# Why does a half-filled carbon chain alternate its bonds, however stiff it is?

**Question**

I am treating carbyne, an infinite straight chain of carbon atoms, in Hückel theory. It can be drawn as a cumulene, $\cdots\mathrm{C{=}C{=}C{=}C}\cdots$, or as a polyyne, $\cdots\mathrm{C{\equiv}C{-}C{\equiv}C}\cdots$. A small bond alternation costs elastic energy in second order. I would expect the π energy to fall in second order too, so that a stiff enough chain stays a cumulene. How does the Peierls argument get around this, and what changes because there are two π bands? Can the result also be derived without Bloch functions?

**Answer**

For an alternation of relative size $\delta$, the π energy falls as $\delta^2\ln(1/\delta)$, and the logarithm outgrows any finite spring constant. The second π band doubles the coupling constant, which stands in an exponent. Both statements can be derived from Bloch waves and, independently, from the secular determinant of an open chain.

## Model and result

1. The chain lies along $z$ and has $N=2n$ atoms. Its mirror planes keep the $p_x$ and $p_y$ orbitals from mixing, and a quarter turn about the axis makes the two sets equivalent. Two of each atom's four valence electrons go into σ bonds, leaving one electron per atom for each π set. Let $\nu$ be the number of such half-filled sets, so that $\nu=2$ for carbyne.
2. The orbitals are orthonormal and share one Coulomb integral $\alpha$, taken as the zero of energy. A resonance integral $\beta<0$ joins nearest neighbours, and all others vanish. The electrons do not interact, and they fill the lowest levels in pairs at zero temperature.
3. The nuclei are classical and static. The mean spacing $a$ is fixed, and the bond lengths alternate between $a-x$ and $a+x$. The resonance integral is linear in the bond length $r$: $|\beta(r)|=t-g(r-a)$, with $t>0$ and $g>0$.
4. The energy of a σ bond is quadratic in $r-a$, with curvature $\kappa>0$. The linear terms of short and long bonds cancel, leaving a cost of $\kappa x^2/2$ per atom.

The short and long bonds then have resonance integrals of magnitude

$$t_1=t(1+\delta),\qquad t_2=t(1-\delta),\qquad \delta=\frac{gx}{t},$$

with $0\le\delta<1$. The cumulene is $\delta=0$, and the polyyne is $\delta>0$.

The claim is that, for $N\to\infty$, the gap $\Delta$ and the π energy per atom **of one set** are

$$\Delta=4t\delta,\qquad w_\pi=-\frac{4t}{\pi}\,\mathsf E(m),\qquad m=1-\delta^2, \tag{1}$$

where $\mathsf E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\theta}\,d\theta$ is the complete elliptic integral of the second kind with parameter $m$. For $\delta\to0$,

$$w_\pi=-\frac{4t}{\pi}\left[1+\frac{\delta^2}{2}\left(\ln\frac4\delta-\frac12\right)+o(\delta^2)\right]. \tag{2}$$

## Route 1: Bloch waves

**Bands.** Impose periodic boundary conditions on $n$ cells of length $2a$. Call the amplitudes on the two atoms of cell $j$, which share a short bond, $A_j$ and $B_j$. The Hückel equations are

$$\varepsilon A_j=-t_1B_j-t_2B_{j-1},\qquad \varepsilon B_j=-t_1A_j-t_2A_{j+1}.$$

By Bloch's theorem both amplitudes can be taken proportional to $e^{2ij\theta}$, where $\theta=ka$ and $k$ is the wave number. The allowed values are $\theta=\pi l/n$, with integer $l$ and $-\pi/2<\theta\le\pi/2$. Each value leaves the matrix

$$H(\theta)=-\begin{pmatrix}0&t_1+t_2e^{-2i\theta}\\ t_1+t_2e^{2i\theta}&0\end{pmatrix},$$

whose eigenvalues are

$$\varepsilon_\pm=\pm\sqrt{t_1^2+t_2^2+2t_1t_2\cos2\theta}=\pm2t\,W(\theta), \tag{3}$$

$$W(\theta)=\sqrt{\cos^2\theta+\delta^2\sin^2\theta}=\sqrt{1-m\sin^2\theta}.$$

The function $W$ falls from $1$ at the zone centre to $\delta$ at the zone edge. The two bands are therefore separated by $\Delta=4t\delta$.

**Energy.** The lower band has $n$ orbitals and holds all $2n$ electrons of the set. The values of $\theta$ are spaced by $\pi/n$, so

$$w_\pi=-\frac{2t}{n}\sum_\theta W(\theta)\;\longrightarrow\;-\frac{4t}{\pi}\int_0^{\pi/2}W\,d\theta=-\frac{4t}{\pi}\,\mathsf E(m). \tag{4}$$

This proves (1).

**The logarithm.** Differentiating under the integral gives

$$\frac{d\mathsf E}{d\delta}=\delta\,G(\delta),\qquad G(\delta)=\int_0^{\pi/2}\frac{\sin^2\theta}{W}\,d\theta=\frac{\mathsf K(m)-\mathsf E(m)}{m}. \tag{5}$$

The last form follows from $\sin^2\theta=(1-W^2)/m$, with $\mathsf K(m)=\int_0^{\pi/2}d\theta/W$. Since $W$ grows with $\delta$, the function $G$ decreases strictly, reaching $G(1)=\pi/4$.

A second-order expansion of the energy would need $G(0)=\int_0^{\pi/2}(\sin^2\theta/\cos\theta)\,d\theta$. This integral diverges at the zone edge, where the filled and empty levels of the cumulene meet. The second-order coefficient assumed in the question thus does not exist.

To isolate the divergence, write $\sin^2\theta=\sin\theta-\sin\theta\,(1-\sin\theta)$. In the first part substitute $u=\cos\theta$:

$$\int_0^{\pi/2}\frac{\sin\theta}{W}\,d\theta=\int_0^1\frac{du}{\sqrt{\delta^2+mu^2}}=\frac{1}{\sqrt m}\operatorname{arsinh}\frac{\sqrt m}{\delta}=\ln\frac2\delta+o(1).$$

In the second part $W\ge\cos\theta$ bounds the integrand, so dominated convergence lets us set $\delta=0$:

$$\int_0^{\pi/2}\frac{\sin\theta\,(1-\sin\theta)}{\cos\theta}\,d\theta=\int_0^{\pi/2}\frac{\sin\theta\cos\theta}{1+\sin\theta}\,d\theta=1-\ln2.$$

Subtracting the second part from the first gives

$$G(\delta)=\ln\frac4\delta-1+o(1). \tag{6}$$

Now integrate $\delta\,G(\delta)$ from $\delta=0$, where $\mathsf E=1$. Because

$$\int_0^\delta\delta'\left(\ln\frac4{\delta'}-1\right)d\delta'=\frac{\delta^2}{2}\left(\ln\frac4\delta-\frac12\right), \tag{7}$$

the result is (2).

## Route 2: the determinant of an open chain

This route uses neither wave numbers nor the values of individual levels.

**Pairing of levels.** Take an open chain of $2n$ atoms that begins and ends with a short bond. List the odd-numbered atoms first and the even-numbered ones second. The Hückel matrix becomes

$$H=-\begin{pmatrix}0&M\\ M^{\mathsf T}&0\end{pmatrix},$$

where the $n\times n$ matrix $M$ has $t_1$ on its diagonal and $t_2$ just below it. The levels are the pairs $\pm\varepsilon_j$, where the $\varepsilon_j$ are the singular values of $M$. Equivalently, the $\varepsilon_j^2$ are the eigenvalues of $MM^{\mathsf T}$. Half filling occupies the negative member of each pair twice, so $w_\pi=-\frac1n\sum_j\varepsilon_j$.

**Gap.** Write $M=t_1\mathbb 1+t_2S$, where the shift matrix $S$ does not lengthen any vector. The triangle inequality gives $t_1-t_2\le\|Mv\|\le t_1+t_2$ for every unit vector $v$, and hence $2t\delta\le\varepsilon_j\le2t$. The trial vector $v_j=(-1)^j/\sqrt n$ bounds the smallest singular value from above:

$$(2t\delta)^2\le\varepsilon_{\min}^2\le\frac{t_1^2+(n-1)(2t\delta)^2}{n}.$$

The bounds meet as $n\to\infty$, so the gap $2\varepsilon_{\min}$ tends to $4t\delta$.

**Energy as an integral.** For $\varepsilon>0$,

$$\int_0^\infty\ln\left(1+\frac{\varepsilon^2}{y^2}\right)dy=\pi\varepsilon,$$

because the left side vanishes at $\varepsilon=0$ and its derivative with respect to $\varepsilon$ is $\pi$. Summing over the levels turns the sum of logarithms into the logarithm of a determinant, which is Coulson's integral formula:

$$w_\pi=-\frac1{\pi n}\int_0^\infty\ln\frac{Q_n}{y^{2n}}\,dy,\qquad Q_n=\det\left(y^2\mathbb 1+MM^{\mathsf T}\right). \tag{8}$$

**The determinant.** The matrix $MM^{\mathsf T}$ is tridiagonal. Its first diagonal entry is $t_1^2$, the other diagonal entries are $t_1^2+t_2^2$, and the entries beside the diagonal are $t_1t_2$. Expansion along the last row gives

$$Q_{n+1}=(y^2+t_1^2+t_2^2)\,Q_n-t_1^2t_2^2\,Q_{n-1},$$

with $Q_0=1$ and $Q_1=y^2+t_1^2$. Introduce

$$y=2ts,\qquad p=\sqrt{1+s^2},\qquad q=\sqrt{\delta^2+s^2}.$$

The characteristic roots of the recursion are $\Lambda_\pm=t^2(p\pm q)^2$, since these have the sum $y^2+t_1^2+t_2^2$ and the product $t_1^2t_2^2$. Therefore

$$Q_n=c\,\Lambda_+^n+(1-c)\,\Lambda_-^n,\qquad c=\frac{Q_1-\Lambda_-}{\Lambda_+-\Lambda_-}.$$

For $y>0$ we have $\Lambda_-<t_1t_2<Q_1$, so $c>0$ and $\frac1n\ln Q_n\to\ln\Lambda_+$. The bound $\varepsilon_j\le2t$ confines $\frac1n\ln(Q_n/y^{2n})$ between $0$ and the integrable function $\ln(1+4t^2/y^2)$. The limit may thus be taken inside (8):

$$w_\pi=-\frac{4t}{\pi}\,\Phi(\delta),\qquad \Phi(\delta)=\int_0^\infty\ln\frac{p+q}{2s}\,ds. \tag{9}$$

**Closed form.** Integrate by parts, using $\frac{d}{ds}\ln(p+q)=s/(pq)$. The boundary terms vanish, and

$$\Phi=\int_0^\infty\left(1-\frac{s^2}{pq}\right)ds.$$

At $\delta=0$ this is $[s-p]_0^\infty=1$. For general $\delta$ substitute $s=\cot\varphi$ and abbreviate $V=\sqrt{1-m\sin^2\varphi}$, so that $p=1/\sin\varphi$ and $q=V/\sin\varphi$. The integrand on $0<\varphi<\pi/2$ becomes

$$\frac{1-\cos^2\varphi/V}{\sin^2\varphi}=V+\frac{d}{d\varphi}\Big[(V-1)\cot\varphi\Big].$$

The square bracket vanishes at both ends. Hence $\Phi=\mathsf E(m)$, which proves (1) again.

**The logarithm.** Differentiating (9) gives

$$\frac{d\Phi}{d\delta}=\delta\,\Gamma(\delta),\qquad \Gamma(\delta)=\int_0^\infty\frac{ds}{q\,(p+q)}.$$

Since $q$ grows with $\delta$, the function $\Gamma$ decreases strictly, reaching $\Gamma(1)=\frac12\int_0^\infty ds/(1+s^2)=\pi/4$. With $p^2-q^2=m$ the integrand equals $(p/q-1)/m$. Splitting the range at $s=1$ gives

$$m\,\Gamma=\int_0^1\frac{ds}{q}-1+\int_0^1\frac{p-1}{q}\,ds+\int_1^\infty\left(\frac pq-1\right)ds.$$

The first integral is $\operatorname{arsinh}(1/\delta)=\ln(2/\delta)+o(1)$. In the other two, monotone convergence lets us replace $q$ by $s$ as $\delta\to0$. Their antiderivatives are then $p-\ln(1+p)$ and $p-s-\operatorname{arsinh}(1/s)$, and their values add up to

$$\left[\sqrt2-1+\ln2-\ln(1+\sqrt2)\right]+\left[1-\sqrt2+\ln(1+\sqrt2)\right]=\ln2.$$

Thus $\Gamma=\ln(4/\delta)-1+o(1)$. Integrating $\delta\,\Gamma$ from $\Phi(0)=1$ with the elementary integral (7) gives (2) again. Since $\Phi=\mathsf E$, the functions $\Gamma$ and $G$ are the same.

## The balance with the σ bonds

Add the $\nu$ sets and the elastic cost, with $x=t\delta/g$. The energy per atom is

$$w(\delta)=\frac{4\nu t}{\pi}\left[-\mathsf E(1-\delta^2)+\frac{\delta^2}{2\lambda}\right],\qquad \lambda=\frac{4\nu g^2}{\pi\kappa t}. \tag{10}$$

For carbyne the π term is therefore $-(8t/\pi)\,\mathsf E(1-\delta^2)$. By (2),

$$w(\delta)-w(0)=-\frac{2\nu t}{\pi}\,\delta^2\left[\ln\frac4\delta-\frac12-\frac1\lambda+o(1)\right]. \tag{11}$$

For every finite $\kappa$ the bracket is positive once $\delta$ is small enough. **The cumulene of this model is unstable at any finite stiffness.**

The slope is $dw/d\delta=(4\nu t/\pi)\,\delta\,[1/\lambda-G(\delta)]$, and $G$ falls steadily from infinity to $\pi/4$. For $\lambda<4/\pi$ there is consequently one minimum in $0<\delta<1$, fixed by

$$G(\delta_0)=\frac1\lambda. \tag{12}$$

As $\lambda\to0$, this root tends to zero, and (6) and (11) give the asymptotic forms

$$\delta_0\simeq4\,e^{-1-1/\lambda},\qquad \Delta\simeq16\,t\,e^{-1-1/\lambda},\qquad w(0)-w(\delta_0)\simeq\frac{\nu t\,\delta_0^2}{\pi}. \tag{13}$$

Stiffening the chain makes the alternation exponentially small, but leaves it nonzero.

The two π sets act on the same σ springs, so $\lambda$ is twice that of a single set with the same $t$, $g$ and $\kappa$. This halves the term $1/\lambda$ in the exponent, and at weak coupling

$$\delta_0(\nu=2)\simeq2\sqrt{\delta_0(\nu=1)/e}.$$

For a numerical example, take a model chain with the assumed values $t$ = 3 eV, $g$ = 5 eV/Å and $\kappa$ = 60 eV/Å². The results below belong to this model.

| Quantity | One π set | Two π sets |
|---|---|---|
| Coupling $\lambda$ | 0.177 | 0.354 |
| $\delta_0$ from (12) | 0.00515 | 0.0883 |
| $\delta_0$ from (13) | 0.00515 | 0.0871 |
| Gap $4t\delta_0$ (eV) | 0.0618 | 1.06 |
| Bond length difference $2x$ (Å) | 0.00618 | 0.106 |
| Energy gain per atom from (10) (meV) | 0.0253 | 14.7 |

The last three rows use the root of (12). The second set multiplies the alternation and the gap by 17.1.

How fast does the alternation fade as the chain is made stiffer? The figure shows $\delta_0$ on a logarithmic scale against $\kappa$ for one and for two π sets, with $t$ = 3 eV and $g$ = 5 eV/Å held fixed. The roots of (12) approach the straight lines of (13), so the alternation falls exponentially without vanishing at any finite stiffness, and the line for two sets is half as steep as that for one.

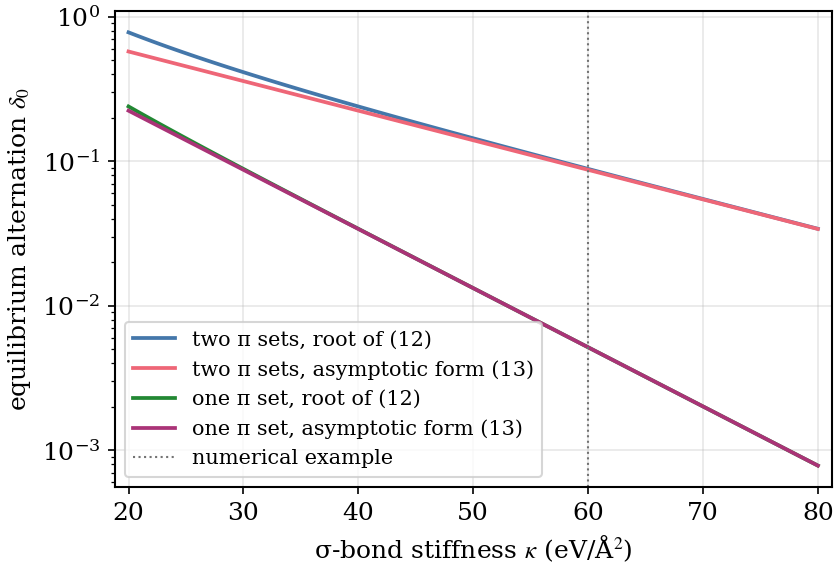

## What each route assumes

**Both routes** rest on premises 1 to 4 and take $N\to\infty$ before $\delta\to0$. Both vary the geometry within the family of two-bond patterns at fixed mean spacing, so $\delta_0$ is the minimum within that family. The instability of the cumulene needs no more than this, since one distortion of lower energy establishes it.

**Route 1** assumes translational symmetry with periodic boundary conditions, which reduces the problem to $2\times2$ matrices. It also replaces the sum in (4) by an integral, and the order of limits enters at this step. At finite $n$ the function $G$ is replaced by

$$G_n(\delta)=\frac{\pi}{2n}\sum_\theta\frac{\sin^2\theta}{W(\theta)}.$$

For even $n$ the zone edge is an allowed point. It contributes $-2t\delta/n$ to $w_\pi$, and this linear term beats any quadratic cost.

For odd $n$ the zone edge is missed and $G_n(0)$ is finite. The periodic chain then distorts if $\lambda G_n(0)>1$ and stays uniform otherwise, which is the threshold expected in the question. The two-set model above has $1/\lambda$ = 2.83, while $G_9(0)$ = 2.70 and $G_{11}(0)$ = 2.91. A period of 18 atoms therefore stays uniform, and one of 22 atoms alternates.

**Route 2** needs no periodic closure. It uses two sublattices with equal $\alpha$ to pair the levels, and half filling to make the energy a sum over all singular values. Nearest-neighbour coupling gives the three-term recursion, and the two-bond pattern makes its coefficients constant.

Its gap argument also assumes short bonds at the ends. With long bonds there, $t_1$ and $t_2$ trade places in $M$. The vector $v_j=(-t_1/t_2)^j$ then makes every component of $Mv$ vanish except the first, so that

$$\varepsilon_{\min}\le t_2\,(t_2/t_1)^{n-1}.$$

For $\delta>0$ and large $n$, a pair of levels then lies inside the gap of (1).

The energy per atom is independent of this choice. With paired levels, the π energy of one set is $-\sum|\varepsilon|$ over all $N$ levels, which is minus the trace norm of $H$. A single bond is a term of trace norm $2t_1$ or $2t_2$, and cutting one bond of the periodic chain produces one or the other open chain. By the triangle inequality, the cut changes $w_\pi$ by at most $2t_1/N$. The periodic chain and both open chains therefore share the limit $w_\pi=-(4t/\pi)\,\mathsf E(1-\delta^2)$, and with it the same equilibrium alternation $\delta_0$.